Dear colleague,

The equations of extended dynamical mean-field theory (EDMFT) follow from one approximation: the functional $\Psi[G,W]$, which generates the electron self-energy and the polarization, is replaced by its local part. I derive them for you below, find the condition for a charge instability, and solve them for a model of the Pb adatom lattice on Si(111).

## 1. Model and conventions

Take a Bravais lattice of $N\to\infty$ sites, with one orbital per site and the Hamiltonian

$$H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}-\mu\sum_i n_i+\frac12\sum_{ij}\delta n_i\,v_{ij}\,\delta n_j,\qquad \delta n_i=n_i-\bar n. \tag{1}$$

Here $n_i=n_{i\uparrow}+n_{i\downarrow}$, and $\bar n$ represents a neutralizing background. The on-site element is $v_{ii}=U$. Since $n_i^2=n_i+2n_{i\uparrow}n_{i\downarrow}$, it gives the Hubbard term $Un_{i\uparrow}n_{i\downarrow}$, a shift of $\mu$ and a constant. I assume a homogeneous paramagnetic state, with $\mu$ chosen so that $\langle n_i\rangle=\bar n$.

I set $\hbar=1$ and $\beta=1/k_BT$. Fermionic Matsubara frequencies are $\omega$, bosonic ones are $\nu$, and $f(i\nu)=\int_0^\beta d\tau\,e^{i\nu\tau}f(\tau)$. The normalized zone average is $\langle f_q\rangle_q=N^{-1}\sum_q f_q$, so that $\langle v_q\rangle_q=U$. The Green's function and the charge susceptibility are

$$G_{ij}(\tau)=-\langle T_\tau c_{i\sigma}(\tau)c^\dagger_{j\sigma}(0)\rangle,\qquad \chi_{ij}(\tau)=\langle T_\tau\,\delta n_i(\tau)\,\delta n_j(0)\rangle .$$

With this sign the static susceptibility is positive, and it includes both spins. Matrix products and traces run over sites and imaginary times, and for fermions over spin as well. Equal-time products are ordered as in (1), both on the lattice and in the auxiliary problem of Section 5.

## 2. The screened interaction as a propagator

To treat the interaction on the same footing as the electrons, I introduce a field $\phi_i(\tau)$ with the action

$$S=-\bar c\,G_0^{-1}c+\tfrac12\,\phi\,v^{-1}\phi+i\,\phi\,\delta n,\qquad G_0^{-1}=i\omega+\mu-\epsilon_k. \tag{2}$$

Along an eigenvector of $v$ with a negative eigenvalue, $\phi$ is integrated along the imaginary axis, so that the Gaussian integral converges. Completing the square gives

$$\tfrac12\phi v^{-1}\phi+i\phi\,\delta n=\tfrac12(\phi+iv\,\delta n)\,v^{-1}(\phi+iv\,\delta n)+\tfrac12\,\delta n\,v\,\delta n .$$

Integrating out $\phi$ therefore returns the interaction of (1), up to a factor independent of the electrons. The same identity shows that, for a given electron configuration, $\phi$ is Gaussian with mean $-iv\,\delta n$ and covariance $v$. Averaging over the electrons gives $\langle\phi\rangle=0$. The second moment is the covariance plus the averaged square of the mean:

$$W\equiv\langle\phi\phi\rangle=v-v\chi v. \tag{3}$$

This defines the screened interaction $W$. The argument did not require $v$ to be instantaneous, so (3) also holds for a retarded interaction.

I define the self-energy $\Sigma$ and the polarization $P$ by the two Dyson equations

$$G^{-1}=G_0^{-1}-\Sigma,\qquad W^{-1}=v^{-1}-P. \tag{4}$$

The second one is $W=v+vPW$, so a polarization that weakens a repulsion is negative.

## 3. The functional

Let $F=-\ln Z$, where $Z$ is the integral of $e^{-S}$ over all fields, and regard $G_0^{-1}$ and $v^{-1}$ as variables. During their variation I hold $\langle\phi\rangle=0$ with a source linear in $\phi$. The source vanishes in the physical state, and it adds nothing to $\delta F$ because it multiplies $\langle\phi\rangle$. This constraint removes the Hartree diagrams.

From $\delta F=\langle\delta S\rangle$ and $\langle\bar c(1)c(2)\rangle=G(2,1)$, where a numeral stands for a site and a time, we get

$$\delta F=-\mathrm{Tr}\,(G\,\delta G_0^{-1})+\tfrac12\mathrm{Tr}\,(W\,\delta v^{-1}).$$

Thus $G$ and $W$ are conjugate to the two inverse bare propagators. I assume that the map from $(G_0,v)$ to $(G,W)$ can be inverted on the branch of solutions being followed. The double Legendre transform

$$\Lambda[G,W]=F+\mathrm{Tr}\,(G_0^{-1}G)-\tfrac12\mathrm{Tr}\,(v^{-1}W)$$

is then a functional of the full propagators. In its variation the terms in $\delta G_0^{-1}$ and $\delta v^{-1}$ cancel, leaving

$$\delta\Lambda=\mathrm{Tr}\,(G_0^{-1}\delta G)-\tfrac12\mathrm{Tr}\,(v^{-1}\delta W).$$

Now subtract the form that $\Lambda$ takes for uncoupled fields, dropping a constant:

$$\Psi[G,W]=\Lambda[G,W]-\mathrm{Tr}\ln(-G)+\tfrac12\mathrm{Tr}\ln W. \tag{5}$$

Using $\delta\,\mathrm{Tr}\ln X=\mathrm{Tr}\,(X^{-1}\delta X)$, we find

$$\delta\Psi=\mathrm{Tr}\,[(G_0^{-1}-G^{-1})\,\delta G]-\tfrac12\mathrm{Tr}\,[(v^{-1}-W^{-1})\,\delta W].$$

The two round brackets are the $\Sigma$ and $P$ of (4), so

$$\Sigma(1,2)=\frac{\delta\Psi}{\delta G(2,1)},\qquad P(1,2)=-2\,\frac{\delta\Psi}{\delta W(2,1)}. \tag{6}$$

By the theorem of De Dominicis and Martin, the expansion of $\Psi$ is the sum of the vacuum diagrams, drawn with full lines $G$ and $W$, that stay connected when any two lines are cut. Its first term is

$$\Psi^{(1)}=-\tfrac12\sum_\sigma\int d1\,d2\;G_\sigma(1,2)\,G_\sigma(2,1)\,W(1,2).$$

Inserted in (6), it gives $\Sigma(1,2)=-G(1,2)W(1,2)$ and $P(1,2)=\sum_\sigma G_\sigma(1,2)G_\sigma(2,1)$, which is the $GW$ approximation.

The property I need is that $\Psi$ contains neither $G_0$ nor $v$. Its form is fixed by the vertex $i\phi_i n_i$, which acts on a single site and at a single time.

## 4. The local approximation

Keep the diagrams of every order, but retain in each the terms whose vertices all lie on the same site:

$$\Psi[G,W]\;\longrightarrow\;\sum_i\Psi_{\rm loc}[G_{ii},W_{ii}]. \tag{7}$$

Here $\Psi_{\rm loc}$ is the functional (5) for a single site, with its full time dependence. The right side of (7) does not depend on $G_{ij}$ or $W_{ij}$ for $i\ne j$. The derivatives (6) therefore vanish between different sites, and homogeneity makes them equal on all sites:

$$\Sigma_{ij}=\delta_{ij}\,\Sigma(i\omega),\qquad P_{ij}=\delta_{ij}\,P(i\nu).$$

Both are independent of momentum. The Dyson equations (4) are diagonal in momentum, and their on-site elements are the zone averages

$$G_{\rm loc}(i\omega)=\Big\langle\frac{1}{i\omega+\mu-\epsilon_k-\Sigma(i\omega)}\Big\rangle_k,\qquad W_{\rm loc}(i\nu)=\Big\langle\frac{1}{v_q^{-1}-P(i\nu)}\Big\rangle_q. \tag{8}$$

The equations close once we can evaluate the derivatives of $\Psi_{\rm loc}$ at $G_{\rm loc}$ and $W_{\rm loc}$.

## 5. An impurity problem sums the local diagrams

Consider one site with a bare propagator $\mathcal G$ and a retarded interaction $\mathcal U$, which I call the fermionic and bosonic Weiss fields:

$$S_{\rm imp}=\int_0^\beta\! d\tau\!\int_0^\beta\! d\tau'\Big[-\sum_\sigma\bar c_\sigma(\tau)\,\mathcal G^{-1}(\tau-\tau')\,c_\sigma(\tau')+\tfrac12\,\delta n(\tau)\,\mathcal U(\tau-\tau')\,\delta n(\tau')\Big]. \tag{9}$$

Sections 2 and 3 apply to it with $G_0\to\mathcal G$ and $v\to\mathcal U$. The vertex is unchanged, so its functional is $\Psi_{\rm loc}$. If the Legendre transform has several branches, I take the one in (7) to be the branch on which this impurity lies.

Choose the Weiss fields so that

$$G_{\rm imp}=G_{\rm loc},\qquad W_{\rm imp}=W_{\rm loc}. \tag{10}$$

The first condition gives the impurity the density $\bar n$, so it has no Hartree term either. The impurity and the lattice now evaluate the same functional at the same arguments, and by (6) they have the same $\Sigma$ and the same $P$. The impurity Dyson equations are $G_{\rm imp}^{-1}=\mathcal G^{-1}-\Sigma$ and $W_{\rm imp}^{-1}=\mathcal U^{-1}-P$. With (10) they become

$$\mathcal G^{-1}(i\omega)=G_{\rm loc}^{-1}(i\omega)+\Sigma(i\omega),\qquad \mathcal U^{-1}(i\nu)=W_{\rm loc}^{-1}(i\nu)+P(i\nu). \tag{11}$$

To obtain $P$ from a correlation function of the electrons, apply (3) to the impurity at each frequency:

$$W_{\rm imp}=\mathcal U-\mathcal U\chi_{\rm imp}\,\mathcal U. \tag{12}$$

Then $P=\mathcal U^{-1}-[\mathcal U(1-\mathcal U\chi_{\rm imp})]^{-1}$. Putting the two terms over a common denominator, the impurity returns

$$P(i\nu)=-\frac{\chi_{\rm imp}(i\nu)}{1-\mathcal U(i\nu)\chi_{\rm imp}(i\nu)},\qquad \Sigma(i\omega)=\mathcal G^{-1}(i\omega)-G_{\rm imp}^{-1}(i\omega). \tag{13}$$

Equations (8), (9), (11) and (13) are the EDMFT equations. You can read them as a loop:

1. For given $\mathcal G$ and $\mathcal U$, compute $G_{\rm imp}$ and $\chi_{\rm imp}$ from (9).
2. Extract $\Sigma$ and $P$ from (13).
3. Form $G_{\rm loc}$ and $W_{\rm loc}$ from (8).
4. Obtain new Weiss fields from (11).

At a fixed point, steps 2 and 4 together imply (10). The result rests on the Hamiltonian (1), the homogeneous paramagnetic state, the choice of branch and the locality assumption (7).

## 6. The charge instability

Within the approximation I define the lattice susceptibility through (3), as $\chi_q=(v_q-W_q)/v_q^2$. Inserting $W_q=v_q/(1-v_qP)$ gives

$$\chi_q=-\frac{P}{1-v_qP},\qquad \chi_q^{-1}=v_q-\frac1P=\chi_{\rm imp}^{-1}-\mathcal U+v_q, \tag{14}$$

where the last step uses (13). For $P\ne0$ the same expression for $W_q$ can be written as

$$W_q=-\frac1P-\frac{\chi_q}{P^2}.$$

The impurity obeys this relation too, with $W_{\rm imp}$ and $\chi_{\rm imp}$ in place of $W_q$ and $\chi_q$. Since $P$ does not depend on $q$, the condition $W_{\rm imp}=W_{\rm loc}$ is equivalent to the sum rule

$$\chi_{\rm imp}=\langle\chi_q\rangle_q. \tag{15}$$

From here on $P$, $\mathcal U$ and the susceptibilities are static values, unless a frequency is written. I call a solution stable if $\chi_q>0$ throughout the zone. Jensen's inequality applied to (14) and (15) then gives $\chi_{\rm imp}\ge(\chi_{\rm imp}^{-1}-\mathcal U+U)^{-1}$, that is, $\mathcal U\le U$. The other sites thus lower the static interaction on the impurity.

By (14), $\chi_q$ is largest at the wave vector $Q$ where $v_q$ is smallest. The position of the peak is therefore set by the interaction, whatever the band dispersion. Define the inverse peak height

$$m=\chi_Q^{-1}=v_Q-\frac1P.$$

A continuous onset of charge order requires the peak to diverge, $m=0$, which is

$$1=v_Q\,P(i\nu=0). \tag{16}$$

If $P<0$, this needs $v_Q<0$: the intersite terms must outweigh $U$ at that wave vector.

For a surface layer, the sum rule restricts the approach to (16). Take a two-dimensional lattice with cell area $A$, and suppose that $v_q$ is smooth at its minimum. Then $v_q-v_Q\le\kappa|q-Q|^2$ in a small disc of radius $k_0$ around $Q$, for some $\kappa>0$. The rest of the zone contributes positively to (15), so

$$\chi_{\rm imp}\ge\frac{A}{2\pi}\int_0^{k_0}\frac{k\,dk}{m+\kappa k^2}=\frac{A}{4\pi\kappa}\ln\Big(1+\frac{\kappa k_0^2}{m}\Big).$$

Assume also that (9) describes a site coupled to fermion and boson baths by a Hermitian Hamiltonian. Its spectral representation gives $\chi_{\rm imp}(\tau)\le\langle\delta n^2\rangle$, and this variance is at most 1 because $n$ lies between 0 and 2. Integrating over $\tau$ gives $\chi_{\rm imp}\le\beta$. Combining the two bounds,

$$m\ge\frac{\kappa k_0^2}{e^{4\pi\kappa\beta/A}-1}>0. \tag{17}$$

Under these premises, a stable homogeneous EDMFT solution in two dimensions does not reach (16) at any $T>0$. What you can extract from it is the position and the finite height of the peak in $\chi_q$.

## 7. Numerical illustration: a triangular adatom lattice

As a model of Pb on Si(111), take a triangular lattice with an assumed spacing $a$ of 0.7 nm, an assumed on-site repulsion $U$ of 0.4 eV, and an assumed filling $\bar n=1$. I also set the hopping to zero, $\epsilon_k=0$, so that the impurity can be solved in closed form. The numbers below belong to this model.

**The interaction.** I treat the adatoms as point charges on the surface of a dielectric half-space. The method of images gives

$$v_{ij}=V\,\frac{a}{r_{ij}}\quad(i\ne j),\qquad V=\frac{e^2}{4\pi\varepsilon_0\,a}\,\frac{2}{1+\varepsilon}.$$

For $\varepsilon$ I take the static dielectric constant of silicon, 11.7 (compiled value at room temperature, Ioffe Institute), and assume it for all temperatures and frequencies. This gives $V$ = 0.324 eV.

With lengths in units of $a$, the cell area is $A=\sqrt3/2$ and $v_q=U+Vs_q$, where $s_q=\sum_{R\ne0}e^{iq\cdot R}/R$. Split $1/R$ into $\mathrm{erfc}(\eta R)/R$ and $\mathrm{erf}(\eta R)/R$, with any $\eta>0$. Poisson summation of the second part, with its $R=0$ term removed, gives the Ewald form

$$s_q=\sum_{R\ne0}\frac{\mathrm{erfc}(\eta R)}{R}\,e^{iq\cdot R}+\frac{2\pi}{A}\sum_{g}\frac{\mathrm{erfc}(|q+g|/2\eta)}{|q+g|}-\frac{2\eta}{\sqrt\pi}, \tag{18}$$

where $g$ runs over the reciprocal lattice. This function grows as $1/|q|$ at the zone centre $\Gamma$ and is smooth elsewhere in the zone, so the bound (17) applies.

Evaluated with $\eta$ = 1.8, equation (18) gives $s_M$ = −1.404 at the midpoint of a zone edge and $s_K$ = −1.542 at a zone corner. For zone averages I use the triangle formed by $\Gamma$ and two adjacent corners, which by symmetry represents the whole zone. I cut it into 144 equal triangles and sample their centroids. No point of this mesh lies below $s_K$, so I take $Q=K$. The phase $e^{iK\cdot R}$ takes three values, so this modulation has a three-site cell, $\sqrt3\times\sqrt3$ in units of the adatom lattice.

**The impurity.** With $\epsilon_k=0$, equations (8) and (11) give $\mathcal G^{-1}=i\omega+\mu$, so the impurity charge is conserved. At $\nu\ne0$ we then have $\chi_{\rm imp}=0$, hence $P=0$ and $\mathcal U(i\nu)=U$. At $\nu=0$ the interaction in (9) reduces to $\beta\,\mathcal U\,\delta n^2/2$, and half filling fixes $\mu=0$. The two singly occupied states have weight 1, while the empty and doubly occupied states each have weight $e^{-\beta\mathcal U/2}$. Therefore

$$\chi_{\rm imp}=\beta\langle\delta n^2\rangle=\frac{\beta}{1+e^{\beta\mathcal U/2}}. \tag{19}$$

With $x=\beta\mathcal U/2$ we have $\mathcal U\chi_{\rm imp}=2x/(1+e^x)$. This is below 1 for $x\le0$, and also for $x>0$, where $1+e^x-2x\ge2-x+x^2/2>0$. By (13), $P$ is negative. The product $v_KP$ can therefore approach 1 when $v_K<0$, which requires $U$ below $|s_K|V$ = 0.500 eV. The assumed $U$ meets this condition, with $v_K$ = −99.6 meV.

**The solution.** Choose $m$ and solve for the temperature. Equations (14) and (15) give, in turn,

$$\chi_{\rm imp}=\Big\langle\frac1{m+v_q-v_K}\Big\rangle_q,\qquad \mathcal U=\frac1{\chi_{\rm imp}}+v_K-m,\qquad P=\frac1{v_K-m}.$$

For the three values of $m$ below, $\mathcal U$ is negative. The right side of (19) then rises monotonically from zero to infinity with $\beta$, so it fixes a unique temperature.

| $m$ (meV) | $\chi_{\rm imp}$ (1/eV) | $\mathcal U$ (meV) | $P$ (1/eV) | $v_KP$ | $T$ (K) |
|---|---|---|---|---|---|
| 20 | 9.73 | −17 | −8.36 | 0.833 | 642 |
| 10 | 12.4 | −29 | −9.12 | 0.909 | 539 |
| 5.0 | 15.2 | −39 | −9.56 | 0.952 | 471 |

At the smallest $m$, refining the mesh to 225 triangles changes $\chi_{\rm imp}$ by less than one percent. In all three rows the $1/r$ tail has turned the repulsive $U$ into an attractive static Weiss field, so by (19) more than half of the sites are empty or doubly occupied.

Because $\chi_q(i\nu)$ vanishes at $\nu\ne0$, the equal-time charge structure factor per site is $k_BT\chi_q$, and its value at $K$ is $k_BT/m$. On cooling from 642 K to 471 K, this peak grows from 2.77 to 8.12, while the zone average $\langle\delta n^2\rangle$ goes from 0.538 to 0.617. The model thus gives you growing three-sublattice charge correlations, with $v_KP$ rising towards 1 and staying below it, as (17) requires.

Where in the zone do the charge fluctuations gather on cooling? The figure shows $k_BT\chi_q=k_BT/(m+v_q-v_K)$ on the straight line from $\Gamma$ through $K$ to $M$ for the three solutions in the table, with $U$ = 0.4 eV and $V$ = 0.324 eV held fixed. The $1/r$ tail suppresses the fluctuations towards $\Gamma$, while the peak at $K$ becomes higher and narrower as the temperature falls, but remains finite.

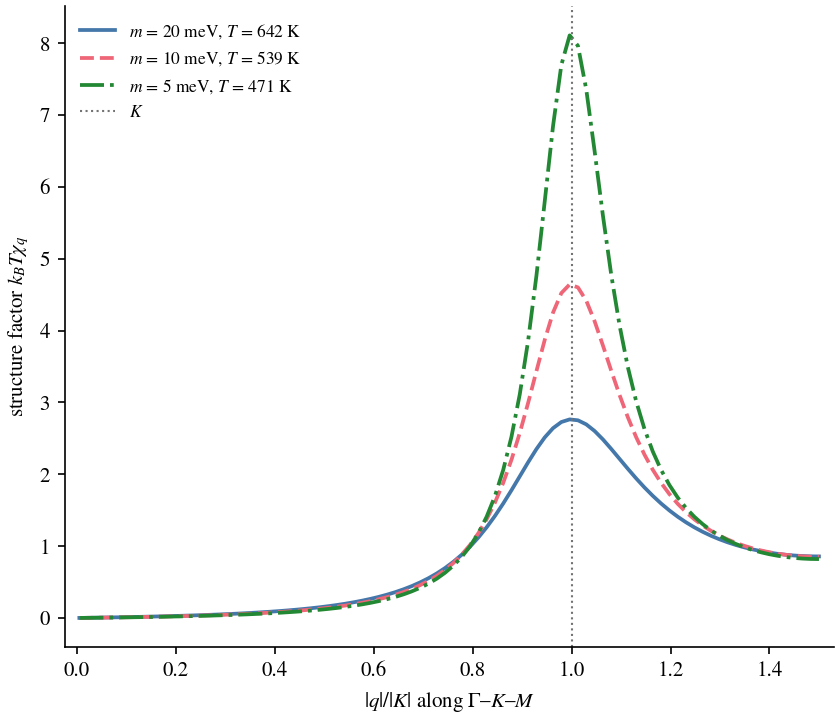

